\section{Peroxide concentration of maximum static etch rate}

One copper surface site with two states, film-free and passive, gives a static etch rate that peaks as the peroxide concentration $c$ rises. The model describes a citric acid slurry with a fitted passivation order $n=2$.

\subsection{Two-state site}

Static etching means that no pad touches the surface. The premises are:
\begin{itemize}
\item A film-free site turns passive at rate $ac^2$, and a passive site turns film-free at rate $b$.
\item A film-free surface etches at rate $kc$ (thickness per time). A passive site does not etch, and switching between the states removes no copper.
\item The citric acid concentration, the temperature and $c$ are held fixed, and $a$, $b$, $k$ do not depend on $c$.
\end{itemize}

Let $q$ be the probability that the site is passive. For many independent, identical sites it is also the mean passive coverage. It obeys
\begin{equation}
\frac{dq}{dt}=ac^2(1-q)-bq .
\end{equation}
Any initial value relaxes at rate $ac^2+b$ to the steady state
\begin{equation}
q=\frac{Kc^2}{1+Kc^2},\qquad K=\frac{a}{b}.
\end{equation}
The steady etch rate is therefore
\begin{equation}
r(c)=kc(1-q)=\frac{kc}{1+Kc^2}=\frac{k}{1/c+Kc}.
\label{eq:rate}
\end{equation}

\subsection{The peak in closed form}

Completing the square in the last denominator gives
\begin{equation}
\frac1c+Kc=\left(\frac{1}{\sqrt c}-\sqrt{Kc}\right)^2+2\sqrt K .
\end{equation}
The denominator is smallest when the square vanishes, so
\begin{equation}
c^*=\frac{1}{\sqrt K}=\sqrt{\frac ba},\qquad
r(c^*)=\frac{k}{2\sqrt K}=\frac{kc^*}{2}.
\label{eq:two}
\end{equation}
At the peak the two switching rates are equal, and the site is passive half of the time. With $x=c/c^*$, the rate is
\begin{equation}
\frac{r(c)}{r(c^*)}=\frac{2x}{1+x^2},
\end{equation}
which is unchanged when $x$ is replaced by $1/x$. Halving and doubling $c^*$ thus give the same etch rate.

\subsection{Numbers}

Three assumed rates fix the model. At a reference concentration of 100 mol/m$^3$, a film-free surface etches at 0.1 nm/s and a film-free site turns passive at 0.01 s$^{-1}$. A passive site turns film-free at $b=$ 0.05 s$^{-1}$. Dividing the first rate by the reference concentration gives $k$, and dividing the second by its square gives $a$. The results belong to this model slurry.

The peroxide concentration $c$ is varied on a logarithmic axis, with $k$, $a$ and $b$ fixed at the values above, and the curve shows the steady etch rate $r(c)$. The rate peaks at $c^*=$ 224 mol/m$^3$, marked by the vertical line, and falls off symmetrically on both sides.

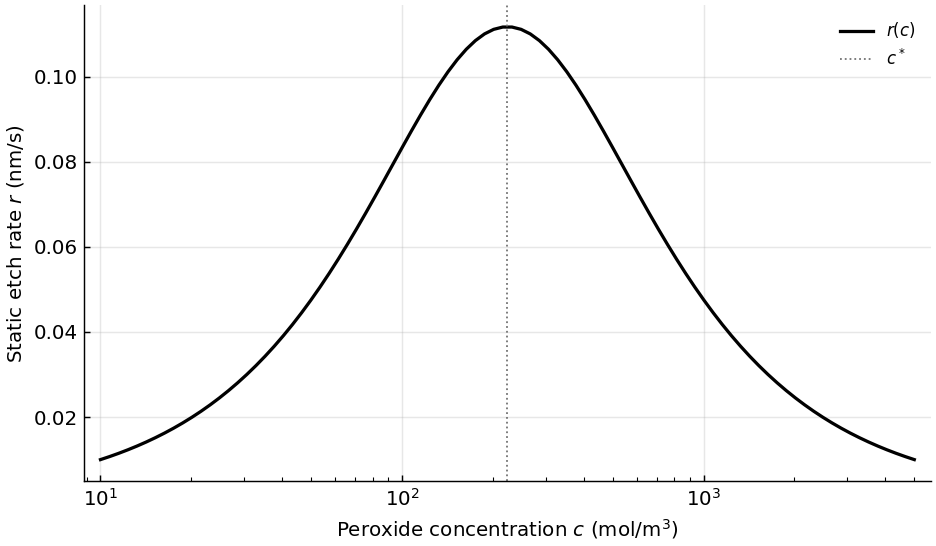

\begin{center}
\begin{tabular}{lccc}
 & $c$ (mol/m$^3$) & $q$ & $r$ (nm/s) \\
\hline
$c^*/2$ & 112 & 0.200 & 0.0894 \\
$c^*$ & 224 & 0.500 & 0.112 \\
$2c^*$ & 447 & 0.800 & 0.0894
\end{tabular}
\end{center}

\subsection{Comparison with general order}

Replace the passivation rate by $ac^n$ with real $n>1$, and keep the other premises. Then $q=Kc^n/(1+Kc^n)$, and
\begin{equation}
\frac{dr}{dc}=k\,\frac{1-(n-1)Kc^n}{(1+Kc^n)^2}.
\end{equation}
The derivative changes sign once, from positive to negative, so the maximum over $c>0$ lies at
\begin{equation}
c^*=[K(n-1)]^{-1/n},\qquad
r(c^*)=kc^*\,\frac{n-1}{n}.
\label{eq:general}
\end{equation}
The passive coverage there is $q=1/n$. Setting $n=2$ turns Eq.~\eqref{eq:general} into Eq.~\eqref{eq:two}. With the numbers above, the general formula gives $c^*=$ 224 mol/m$^3$ and a peak rate of 0.112 nm/s, in agreement with the middle row of the table.

For $n=1$ the derivative is $k/(1+Kc)^2>0$. The rate then rises towards $k/K$ without a peak, so $n=2$ is the smallest integer order for which this model has one.